# Edge peak at small Wagner number: notes on "as Wa tends to 0"

**"The edge peak scales as…"** Let $\beta$ be the angle, measured through the electrolyte, between an electrode and the insulator that it meets, with $\pi/2<\beta\le 2\pi$. The primary current density near the edge is proportional to $r^{-p}$, with $p=1-\pi/(2\beta)$. Kinetics replace this divergence by a finite peak, and as the Wagner number $Wa$ tends to 0

$$\frac{i_{edge}}{i_{avg}}\sim Wa^{-p}\ \text{(linear)},\qquad \frac{i_{edge}}{i_{avg}}\sim Wa^{-p/(1-p)}\ \text{(Tafel)} .$$

A flush electrode has $\beta=\pi$ and $p=1/2$, so the two laws are $Wa^{-1/2}$ and $Wa^{-1}$. The notes below examine the limit itself. They show which term it removes, and they restore that term for a flush coupon.

**Conventions.** The current density $i$ is positive into the cathode. $\phi$ is the potential in the solution next to the surface, $V$ a constant fixed by the metal, $\kappa$ the conductivity and $L$ the electrode width. The kinetics are

$$\text{linear: } i=\frac{\phi-V}{R},\qquad \text{Tafel: } i=i_0\,e^{(\phi-V)/b},$$

where $R$ is a resistance times area and $b$ is the Tafel slope per factor $e$ in current. One definition covers both cases:

$$Wa=\frac{\kappa}{L}\left.\frac{d\phi}{di}\right|_{i_{avg}}=\frac{\kappa R}{L}\ \text{(linear)},\qquad Wa=\frac{\kappa b}{i_{avg}L}\ \text{(Tafel)} .$$

The composition of the solution is taken as uniform and the metal as an equipotential, so $\phi$ obeys Laplace's equation and $i$ depends on $\phi$ alone.

## Where the assumption enters

**"Kinetics matter within a distance δ of the edge."** Outside this zone the primary law holds, so $i_{edge}\sim i_{avg}(\delta/L)^{-p}$. Inside it, the potential difference across the solution is comparable with the change in surface potential that the kinetics demand.

For linear kinetics that change is $R\,i_{edge}$. Ohm's law gives $\kappa R\,i_{edge}/\delta\sim i_{edge}$, hence $\delta\sim\kappa R=Wa\,L$ and the peak $Wa^{-p}$.

For Tafel kinetics the change is $b$, since a step of $b$ alters the current by a factor $e$. Then $\kappa b/\delta\sim i_{edge}$, which gives $(\delta/L)^{1-p}\sim Wa$ and the peak $Wa^{-p/(1-p)}$.

**"Why is there no logarithm in the Tafel case?"** Between $\delta$ and $L$ the surface potential follows $b\ln i$, which contains $-bp\ln r$. This looks like a further potential difference that should drive current. But $\ln r$ is harmonic and has no derivative with respect to the polar angle, so it carries no normal current through either face of the corner. The scale $b$ therefore stands without a logarithmic factor.

**"Outside this zone the primary law holds."** Here the limit has been used. The zone is treated as the end of a semi-infinite electrode, fed by a primary field whose strength is the one computed without kinetics. For finite $Wa$ the electrode has a second edge and a finite average current, and the kinetics alter the strength of the feeding field. Dropping the assumption means solving for the whole electrode.

## The missing term

**"The whole electrode" made definite.** Take a long flush coupon, with the same field in every cross-section. It occupies $-a<x<a$, $y=0$, with $L=2a$, in an insulating plane. The electrolyte fills $y>0$ and the counter electrode is remote. At large distance the current $i_{avg}L$ per unit length crosses a half circle, so

$$\phi\to\frac{i_{avg}L}{\pi\kappa}\ln r+\text{const}.$$

Write $\phi$ as the real part of an analytic function $w(z)$, $z=x+\mathrm{i}y$. Then $w'=\phi_x-\mathrm{i}\phi_y$, and on the electrode $\kappa\phi_y=i$.

**A contour that weighs the edge.** Integrate $z\,w'^2$ along the real axis and back along a large half circle. The integral is zero by Cauchy's theorem. At an edge $i$ jumps from zero to a finite value, so $w'$ diverges logarithmically there, and a small detour around the edge contributes nothing in the limit.

On the insulator $w'$ is real. On the electrode

$$\operatorname{Im}(x\,w'^2)=-2x\phi_x\phi_y=-\frac{2x}{\kappa}\,\frac{dG}{dx},\qquad G(\phi)=\int^{\phi} i\,d\phi' .$$

Integration by parts, with equal values $G_{edge}$ at the two edges, gives $-(2L/\kappa)\,(G_{edge}-\langle G\rangle)$, where $\langle\ \rangle$ is the mean over the electrode. On the large half circle $w'\to i_{avg}L/(\pi\kappa z)$, which contributes $\pi\,[i_{avg}L/(\pi\kappa)]^2$ to the imaginary part. The sum is zero, so

$$\boxed{\,G_{edge}-\langle G\rangle=\frac{i_{avg}^2L}{2\pi\kappa}\,}$$

No small parameter has been used. The constant of integration in $G$ cancels.

**A quick test of the factor.** Let the current density be independent of potential. Then $i=i_{avg}$ everywhere and $G=i_{avg}\phi$. The potential of a uniformly loaded strip, with $x$ now measured from one edge, is

$$\phi(x)=\frac{i_{avg}}{\pi\kappa}\left[x\ln x+(L-x)\ln(L-x)-L\right]+\text{const}.$$

Its edge value exceeds its mean by $i_{avg}L/(2\pi\kappa)$, as the boxed identity requires.

**Which term does the limit remove?** Repeat the calculation for a semi-infinite electrode $x>0$ with primary current $A/\sqrt{x}$, using $w'^2$ without the weight $z$. Choose $G=0$ at zero current. The electrode contributes $2G_{edge}/\kappa$ and the half circle $-\pi A^2/\kappa^2$, hence

$$G_{edge}=\frac{\pi A^2}{2\kappa}.$$

The primary distribution on the coupon is $i_{avg}L/(\pi\sqrt{a^2-x^2})$. At distance $s$ from an edge it approaches $A/\sqrt{s}$ with $A=i_{avg}\sqrt{L}/\pi$. This reproduces the right side of the boxed identity and loses $\langle G\rangle$. The assumption $Wa\to0$ is thus the neglect of $\langle G\rangle$ beside $G_{edge}$.

## The correction for Tafel kinetics

**The next term is also the last.** For Tafel kinetics $G=b\,i$, so $\langle G\rangle=b\,i_{avg}$. The identity becomes

$$\boxed{\,\frac{i_{edge}}{i_{avg}}=\frac{1}{2\pi Wa}+1\,}$$

The first term is the limiting law with its prefactor. The second is the correction. Relative to the first it is $2\pi Wa$, and no further powers of $Wa$ follow. In terms of current density,

$$i_{edge}=\frac{i_{avg}^2L}{2\pi\kappa b}+i_{avg}.$$

The limiting law understates the edge current density by exactly the average current density.

**The exponent at finite Wa.** The local slope on a logarithmic plot is

$$\frac{d\ln(i_{edge}/i_{avg})}{d\ln Wa}=-\frac{1}{1+2\pi Wa}.$$

It reaches $-1$ in the limit and is smaller in magnitude at every finite $Wa$. For large $Wa$ the slope tends to 0 and the peak to $i_{avg}$, the uniform distribution.

The corrected peak is compared with the limiting law in the figure, for Tafel kinetics on the flush coupon, where both depend on $Wa$ alone. The curves merge at small $Wa$ and separate as $Wa$ grows: the corrected peak levels off towards 1, while the limiting law keeps falling. At the marked value $Wa=1/(2\pi)$ the corrected peak is twice the limiting one.

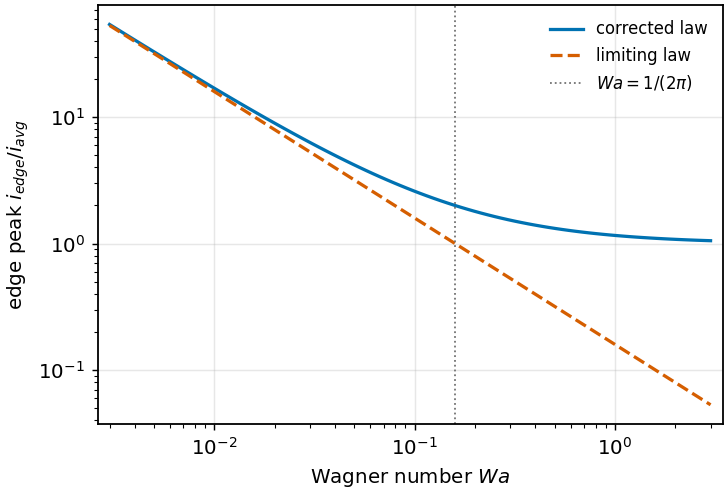

**Where does the extra current come from?** A perturbation of the primary field shows the mechanism. On the electrode the Tafel law requires a potential change $\phi_1=-\tfrac b2\ln(a^2-x^2)+\text{const}$. The harmonic function that meets this condition and leaves the total current unchanged is

$$\phi_1=b\,\operatorname{Re}\left[-\tfrac12\ln(z^2-a^2)+\operatorname{arcosh}(z/a)\right]+\text{const}.$$

Its first part carries no normal current except at the two edges, where it withdraws $\pi\kappa b/2$ per unit length from each. Its second part adds $\kappa b/\sqrt{a^2-x^2}$ over the electrode, which is $\pi Wa$ times the primary current. The edge zones accept less current than the primary law assigns to them, and the displaced current strengthens the field that feeds them.

So $A$ grows by the factor $1+\pi Wa$. Since $G_{edge}$ is proportional to $A^2$, the peak becomes

$$\frac{(1+\pi Wa)^2}{2\pi Wa}=\frac1{2\pi Wa}+1+O(Wa).$$

The constant agrees with the boxed result. The term of order $Wa$ lies beyond the order of this perturbation, and the boxed result shows that its full coefficient is zero.

**A complete solution to check against.** Put $\zeta=z/a$, $\xi=x/a$ and

$$\psi(\zeta)=\zeta+\frac{1-\zeta^2}{2}\ln\frac{\zeta+1}{\zeta-1},\qquad \phi=V+b\ln\frac{2\pi\kappa b}{a\,i_0}-2b\ln|\psi|.$$

On the insulator $\psi$ is real, so no current crosses it. On the electrode, approached from the electrolyte, the logarithm equals $2\operatorname{artanh}\xi-\mathrm{i}\pi$. Direct multiplication then gives $\operatorname{Im}(\psi'\bar\psi)=\pi$, and therefore

$$i=\kappa\phi_y=\frac{\kappa b}{a}\,\frac{2\pi}{\left[\xi+(1-\xi^2)\operatorname{artanh}\xi\right]^2+\frac{\pi^2}{4}(1-\xi^2)^2}.$$

This equals $i_0e^{(\phi-V)/b}$, as Tafel kinetics demand. The argument of $\psi$ rises by $\pi$ along the electrode and falls by $\pi$ along the large half circle, so $\psi$ has no zero in the electrolyte and $\phi$ no hidden source.

Far away $\psi\to2/(3\zeta)$ and $\phi\to2b\ln r+\text{const}$. Hence $i_{avg}L=2\pi\kappa b$ and $Wa=1/(2\pi)$. At the edges $|\psi|=1$, so $i_{edge}=2\pi\kappa b/a$, which is twice $i_{avg}$. The corrected law gives $1+1=2$. The limiting law gives 1, a coupon without any peak.

## The correction for linear kinetics

**The same identity, a different average.** Now $G=Ri^2/2$, and

$$\left(\frac{i_{edge}}{i_{avg}}\right)^2=\frac1{\pi Wa}+\frac{\langle i^2\rangle}{i_{avg}^2}.$$

The first term gives the limiting law $(\pi Wa)^{-1/2}$. The second is at least 1, because a mean square is never below the square of the mean.

Its growth at small $Wa$ follows from the edge profile. With $\ell=\kappa R$ and $s$ the distance from an edge, the current there is $A\ell^{-1/2}f(s/\ell)$, where $f$ is finite at the edge and joins the primary law far from it. The integral of $i^2$ near one edge is then $A^2\ln(L/\ell)$ plus a multiple of $A^2$ that does not depend on $Wa$. Two edges give

$$\frac{\langle i^2\rangle}{i_{avg}^2}=\frac{2}{\pi^2}\ln\frac1{Wa}+O(1),$$

$$\frac{i_{edge}}{i_{avg}}=\frac{1}{\sqrt{\pi Wa}}\left[1+\frac{Wa}{\pi}\ln\frac1{Wa}+O(Wa)\right].$$

## How large it is on the nickel coupon

**Numbers for the model.** Treat the flush nickel coupon as the strip above, with width 1 cm and average current density 0.2 A/cm². The solution has an assumed conductivity of 10 S/m, and the deposition reaction an assumed Tafel slope $b$ of 0.05 V, which is 0.115 V per decade. The results belong to this model and are not measured properties of nickel plating.

The Wagner number is 0.0250. The limiting law predicts a peak of 6.37 times the average, and the corrected law 7.37 times. The correction is 15.7 % of the limiting value. In absolute terms the edge current density rises from 1.27 to 1.47 A/cm². The length scale of the edge zone, $\kappa b/i_{edge}$, is 0.0339 mm.

**Other current densities on the same coupon.** With $\kappa$, $b$ and $L$ unchanged:

| $i_{avg}$ (A/cm²) | $Wa$ | limiting peak | corrected peak | correction / limiting peak (%) |
|---|---|---|---|---|
| 0.05 | 0.100 | 1.59 | 2.59 | 62.8 |
| 0.2 | 0.0250 | 6.37 | 7.37 | 15.7 |
| 0.8 | 0.00625 | 25.5 | 26.5 | 3.93 |

The two peaks differ by 1 in each row. The relative correction falls as $1/i_{avg}$, because the limiting peak grows in proportion to $i_{avg}$.

**When may the term be dropped?** If a relative correction of 10 % is tolerated, the condition is $2\pi Wa$ below that fraction, or

$$i_{avg}>\frac{2\pi\kappa b}{\epsilon L},$$

with $\epsilon$ the tolerated fraction. For the model coupon this threshold is 0.314 A/cm². The chosen operating point lies below it, so the added term must be kept at this tolerance.

**Reading an exponent from such data.** At the operating point the local slope is −0.864, not $-1$. Plotting $i_{edge}/i_{avg}-1$ against $Wa$ instead gives the slope $-1$ at every $Wa$, under the same premises: Tafel kinetics, uniform composition, an equipotential metal, a long flush strip and a remote counter electrode.

**If the kinetics were linear at the same Wa.** The limiting peak would be 3.57, and the bound $\langle i^2\rangle\ge i_{avg}^2$ puts the full peak at 3.71 or more. The neglected average raises the edge current for both kinetic laws.